# Electronic symmetry and the missing levels of O₂

## 1. Premises

Consider a diatomic molecule with two identical nuclei of spin $I$, in no external field and with its translation removed. Positions are measured from the midpoint of the nuclei. The vector from nucleus 1 to nucleus 2 is $\mathbf R=R\,\mathbf n$, where the unit vector $\mathbf n$ has polar angles $\theta,\phi$ in the space-fixed axes $X,Y,Z$. The electrons are at $\mathbf r_j$.

1. **Statistics.** Exchanging the positions and spins of the two nuclei multiplies the total wavefunction by $(-1)^{2I}$.
2. **Form of the states.** States are built from Born–Oppenheimer products $\Psi=\psi\,v(R)\,F(\theta,\phi)\,\chi_S\,\chi_I$. The electronic orbital function $\psi$ depends on $R$ and on molecule-fixed electron coordinates. The factors $v$ and $F$ describe vibration and rotation. The electron and nuclear spin functions $\chi_S$ and $\chi_I$ refer to space-fixed axes.
3. **Angular momenta.** We use the labels of Hund's case (b), with angular momenta in units of $\hbar$. The total angular momentum without spins is $\mathbf N$, with component $M$ along $Z$ and component $K=\pm\Lambda$ along $\mathbf n$. The electrons' orbital motion carries $K$, and $\Lambda=0,1,2$ defines $\Sigma,\Pi,\Delta$ states. Adding the electron spin gives $\mathbf J=\mathbf N+\mathbf S$.
4. **The case to be solved.** We take ¹⁶O₂ as specified by $I=0$ and the electronic term $X\,{}^3\Sigma_g^-$.

Let $P$ exchange the positions of the nuclei, and write its eigenvalue as $\varepsilon$. A level is called *symmetric* if $\varepsilon=+1$ and *antisymmetric* if $\varepsilon=-1$.

> **Predict.** Which values of $\varepsilon$ can occur when $I=0$?

A nucleus of spin zero has a single spin state. The pair therefore has a single spin function, which is unchanged by exchange. The whole exchange factor comes from $P$, and premise 1 requires

$$\varepsilon=+1\qquad(I=0).\tag{1}$$

No antisymmetric level exists for such a molecule. The remaining work is to find $\varepsilon$ for each level.

## 2. Exchange as a product of two inversions

Define the space-fixed inversion $E^*$, which reverses all positions, and the electronic inversion $i_e$, which reverses the electron positions with the nuclei held in place. None of the following three operations acts on a spin:

$$\begin{aligned}
P&:\ (\mathbf R,\mathbf r_j)\to(-\mathbf R,\ \mathbf r_j),\\
E^*&:\ (\mathbf R,\mathbf r_j)\to(-\mathbf R,-\mathbf r_j),\\
i_e&:\ (\mathbf R,\mathbf r_j)\to(\mathbf R,-\mathbf r_j).
\end{aligned}$$

> **Predict.** What is left after applying $i_e$ and then $E^*$?

The electrons are inverted twice and return to their places, while $\mathbf R$ is reversed once. Hence

$$P=E^*\,i_e.\tag{2}$$

Because $i_e$ leaves the molecular axis in place, it inverts the molecule-fixed electron coordinates and acts on $\psi$ alone. The nuclear charges are equal, so $i_e$ commutes with the electronic Hamiltonian at fixed nuclei. Since $i_e^2=1$, we can choose $i_e\psi=w\psi$, with $w=+1$ for a $g$ state and $w=-1$ for a $u$ state.

Call the eigenvalue of $E^*$ the parity $p$. Equation (2) then gives

$$\varepsilon=p\,w.\tag{3}$$

## 3. Space-fixed inversion seen from the molecule

To find $p$ we need the action of $E^*$ on the arguments of $\psi$. Choose the right-handed molecule-fixed axes

$$\begin{aligned}
\mathbf e_x&=(\cos\theta\cos\phi,\ \cos\theta\sin\phi,\ -\sin\theta),\\
\mathbf e_y&=(-\sin\phi,\ \cos\phi,\ 0),\\
\mathbf e_z&=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)=\mathbf n.
\end{aligned}$$

An electron has the molecule-fixed coordinates $x=\mathbf r\cdot\mathbf e_x$, $y=\mathbf r\cdot\mathbf e_y$ and $z=\mathbf r\cdot\mathbf e_z$.

> **Predict.** Does $E^*$ change the signs of all three coordinates? Remember that the axes move with the nuclei.

Reversing $\mathbf R$ means $\theta\to\pi-\theta$ and $\phi\to\phi+\pi$. This changes the signs of $\cos\theta$, $\cos\phi$ and $\sin\phi$, and keeps $\sin\theta$. Substitution gives

$$(\mathbf e_x,\mathbf e_y,\mathbf e_z)\to(\mathbf e_x,-\mathbf e_y,-\mathbf e_z).$$

Under $E^*$ the vector $\mathbf r$ is reversed as well, so the two signs cancel in $y$ and in $z$:

$$E^*:\ (x,y,z)\to(-x,\ y,\ z).\tag{4}$$

On the electronic function, $E^*$ thus acts as a reflection $\sigma$ in the $yz$ plane, which contains the molecular axis. The vibrational factor is unchanged because it depends on the length $R$ alone.

## 4. Sigma states

The reflection $\sigma$ commutes with the electronic Hamiltonian and with $i_e$, and $\sigma^2=1$. An orbitally nondegenerate $\Sigma$ function therefore obeys $\sigma\psi=s\psi$, with $s=+1$ for $\Sigma^+$ and $s=-1$ for $\Sigma^-$.

For $\Lambda=0$ the rotational function is a spherical harmonic, which satisfies

$$Y_{NM}(\pi-\theta,\phi+\pi)=(-1)^N\,Y_{NM}(\theta,\phi).$$

> **Predict.** Combine the electronic and rotational signs. Which $N$ are symmetric in a $\Sigma_g^-$ state?

The inversion $E^*$ gives a factor $s$ from $\psi$ and a factor $(-1)^N$ from $F$. With equation (3),

$$p=s\,(-1)^N,\qquad \boxed{\varepsilon=w\,s\,(-1)^N}.\tag{5}$$

The four kinds of $\Sigma$ state follow from the product $ws$:

| State | $ws$ | Symmetric levels | Antisymmetric levels |
|---|---|---|---|
| $\Sigma_g^+$ | $+1$ | even $N$ | odd $N$ |
| $\Sigma_u^-$ | $+1$ | even $N$ | odd $N$ |
| $\Sigma_g^-$ | $-1$ | odd $N$ | even $N$ |
| $\Sigma_u^+$ | $-1$ | odd $N$ | even $N$ |

For $I=0$, equation (1) removes the last column. **The $X\,{}^3\Sigma_g^-$ state of ¹⁶O₂ has only the levels $N=1,3,5,\dots$** In particular, it has no level $N=0$.

> **Predict.** With $S=1$, are alternate values of $J$ missing too?

A state of given $J$ is a sum of products with different $M$ and spin projections at fixed $N$. The sign $\varepsilon$ does not depend on $M$, and $P$ does not act on electron spin, so the sum has the same $\varepsilon$ as each term. Every odd $N$ therefore supplies $J=N-1,\ N,\ N+1$, and both even and odd $J$ occur.

## 5. A check with an explicit function

Take the two-electron model function

$$\psi=z_1z_2\,(x_1y_2-y_1x_2)\,G(r_1,r_2),$$

where $G$ is a symmetric, decaying function of the electrons' distances from the midpoint.

This function is unchanged by rotation about $z$, so $\Lambda=0$. It changes sign when the electrons are exchanged, so the Pauli principle pairs it with a triplet spin function. It is even under $i_e$ and odd under $x_j\to-x_j$. Its term symbol is therefore ${}^3\Sigma_g^-$.

> **Predict.** What happens to this function if the nuclei are exchanged while both electrons stay where they are?

Written with space-fixed vectors, it is

$$\psi=(\mathbf n\cdot\mathbf r_1)\,(\mathbf n\cdot\mathbf r_2)\,\big[\mathbf n\cdot(\mathbf r_1\times\mathbf r_2)\big]\,G.$$

It contains three factors of $\mathbf n$, so $P$ changes its sign. Multiplication by $Y_{NM}$ gives $\varepsilon=-(-1)^N$, in agreement with equation (5) for $w=+1$ and $s=-1$.

## 6. Pi and Delta states

Now let $\Lambda>0$. Reflection reverses the electronic angular momentum about the axis, so it turns $\psi_\Lambda$ into a function of the same electronic energy with $K=-\Lambda$. Fix the relative phase by defining $\psi_{-\Lambda}=\sigma\psi_\Lambda$. Then $\sigma\psi_{-\Lambda}=\psi_\Lambda$, and both functions have the same $w$ because $\sigma$ commutes with $i_e$.

The rotational functions, for $N\ge\Lambda$, are

$$F_{NMK}=\sqrt{\frac{2N+1}{4\pi}}\;e^{\mathrm iM\phi}\,d^N_{MK}(\theta),$$

where $d^N_{MK}$ is Wigner's rotation function in the Condon–Shortley phase convention. It obeys the identity

$$d^N_{MK}(\pi-\theta)=(-1)^{N+M}\,d^N_{M,-K}(\theta).$$

The shift $\phi\to\phi+\pi$ supplies a further factor $(-1)^M$. As $M$ is an integer, reversing the axis turns $F_{NMK}$ into $(-1)^NF_{NM,-K}$. Together with equation (4), this gives

$$E^*\,\psi_KF_{NMK}=(-1)^N\,\psi_{-K}F_{NM,-K}.\tag{6}$$

> **Predict.** Which combinations have definite parity? Does $I=0$ remove any value of $N$ altogether?

The inversion interchanges two products, so form their sum and difference:

$$\Phi_\eta=\frac{\psi_\Lambda F_{NM\Lambda}+\eta\,\psi_{-\Lambda}F_{NM,-\Lambda}}{\sqrt2},\qquad\eta=\pm1.$$

These are the two components of the $\Lambda$ doublet. Applying equation (6) and using $\eta^2=1$ gives $E^*\Phi_\eta=\eta(-1)^N\Phi_\eta$. By equation (3),

$$\varepsilon=w\,\eta\,(-1)^N.\tag{7}$$

Each doublet thus has one symmetric and one antisymmetric component. For $I=0$ the survivor has $\eta=w(-1)^N$ and parity $p=w$, and every $N\ge\Lambda$ remains.

Coupling to electron spin preserves $\varepsilon$, as in section 4. **For $I=0$, a $\Pi$ or $\Delta$ state keeps one $\Lambda$-doublet component per $J$ in each fine-structure component.** For a singlet, where $J=N$, this is one level for each $J\ge\Lambda$.

## 7. The rotational Raman spacing

Return to the $\Sigma$ state and add two premises. First, the molecule is a rigid rotor with bond length $r_0$, two equal masses $m$ and no spin-dependent energy terms. With the reduced mass $\mu=m/2$, its energies are

$$E_N=\frac{\hbar^2N(N+1)}{2\mu r_0^2}=hcB\,N(N+1),\qquad B=\frac{\hbar}{4\pi c\,\mu r_0^2},\tag{8}$$

where $B$ is a wavenumber.

Second, the Raman amplitude is proportional to a matrix element of a spin-independent polarisability, with unequal principal values $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it. For incident and detected light polarised along $Z$, the component that enters is

$$\alpha_{ZZ}=\alpha_\perp+(\alpha_\parallel-\alpha_\perp)\cos^2\theta.$$

The spherical harmonics obey the recurrence

$$\cos\theta\;Y_{NM}=a_{N+1}Y_{N+1,M}+a_NY_{N-1,M},\qquad a_N=\sqrt{\frac{N^2-M^2}{4N^2-1}}.$$

Applying it twice shows that $\cos^2\theta$ connects $N$ to $N$ and $N\pm2$. The element for $N\to N+2$ is $a_{N+1}a_{N+2}$, which is nonzero because $|M|\le N$. Every populated level therefore gives a Stokes line, whose wavenumber shift is

$$\Delta\tilde\nu_N=B\,[(N+2)(N+3)-N(N+1)]=B\,(4N+6).\tag{9}$$

> **Predict.** How far apart are the lines of ¹⁶O₂? Can the spacing alone tell whether the even or the odd levels are missing?

Successive initial levels differ by 2 in $N$, so

$$\boxed{\Delta\tilde\nu_{N+2}-\Delta\tilde\nu_N=8B}.\tag{10}$$

This is twice the spacing $4B$ that equation (9) gives when all $N$ are present.

Odd levels give lines at $10B,18B,26B,\dots$, whereas even levels would give $6B,14B,22B,\dots$. Both series have the spacing $8B$, but their first lines differ. The ratio of the first shift to the spacing is $5/4$ for odd $N$ and $3/4$ for even $N$, whatever the value of $B$.

## 8. Numerical illustration

Model ¹⁶O₂ in its $X\,{}^3\Sigma_g^-$ state with the given atomic mass $m$ = 15.995 amu and an assumed bond length $r_0$ = 1.2 Å. The resulting numbers belong to this rigid-rotor model. Equation (8) gives $B$ = 1.464 cm⁻¹.

> **Predict.** At what shift does the first Stokes line lie, and where is the next?

Equation (9) gives the positions, and equations (1) and (5) decide which lines exist:

| Transition in $N$ | $\varepsilon$ | Shift | Shift in cm⁻¹ | Line |
|---|---|---|---|---|
| $0\to2$ | $-1$ | $6B$ | 8.78 | missing |
| $1\to3$ | $+1$ | $10B$ | 14.64 | present |
| $2\to4$ | $-1$ | $14B$ | 20.49 | missing |
| $3\to5$ | $+1$ | $18B$ | 26.35 | present |
| $4\to6$ | $-1$ | $22B$ | 32.20 | missing |
| $5\to7$ | $+1$ | $26B$ | 38.06 | present |

The model's Stokes series begins at 14.64 cm⁻¹ and continues in steps of $8B$ = 11.71 cm⁻¹. The ratio of these two numbers is $5/4$, the value for a state in which the even-$N$ levels are missing.

The Stokes shift $\Delta\tilde\nu_N$ is plotted against the initial level $N$ for $B$ = 1.464 cm⁻¹. All six transitions of the table lie on the straight line of equation (9), but only those from odd $N$ exist in ¹⁶O₂. Removing the even-$N$ points doubles the step between neighbouring shifts from $4B$ to $8B$ and makes the series begin at $10B$ instead of $6B$.

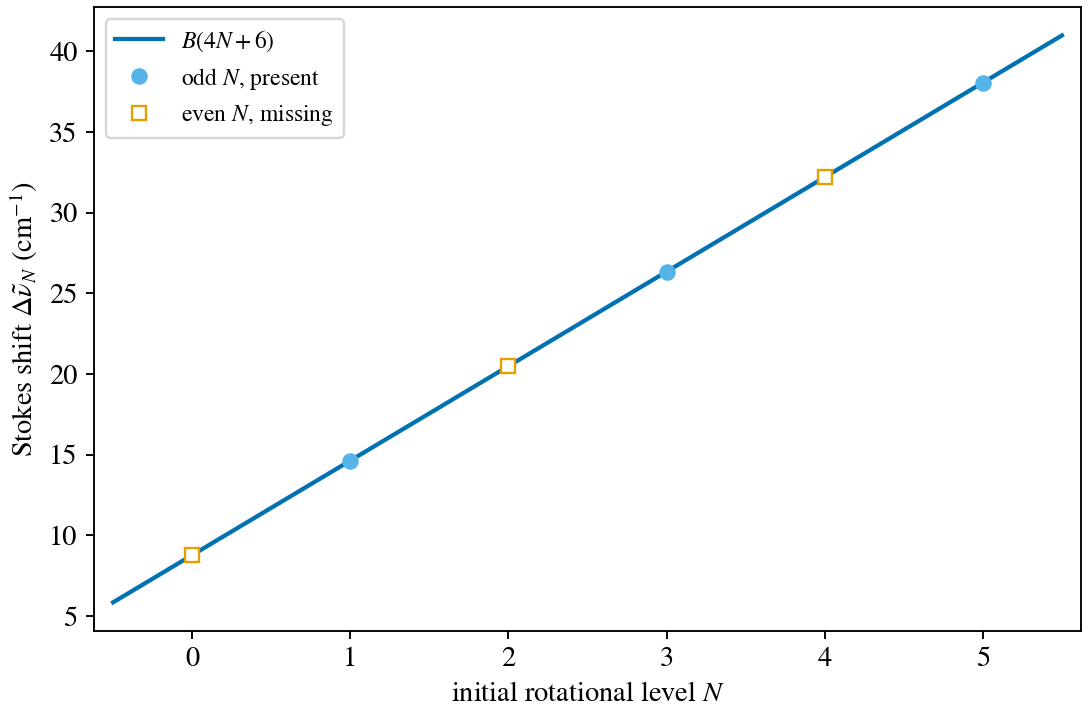

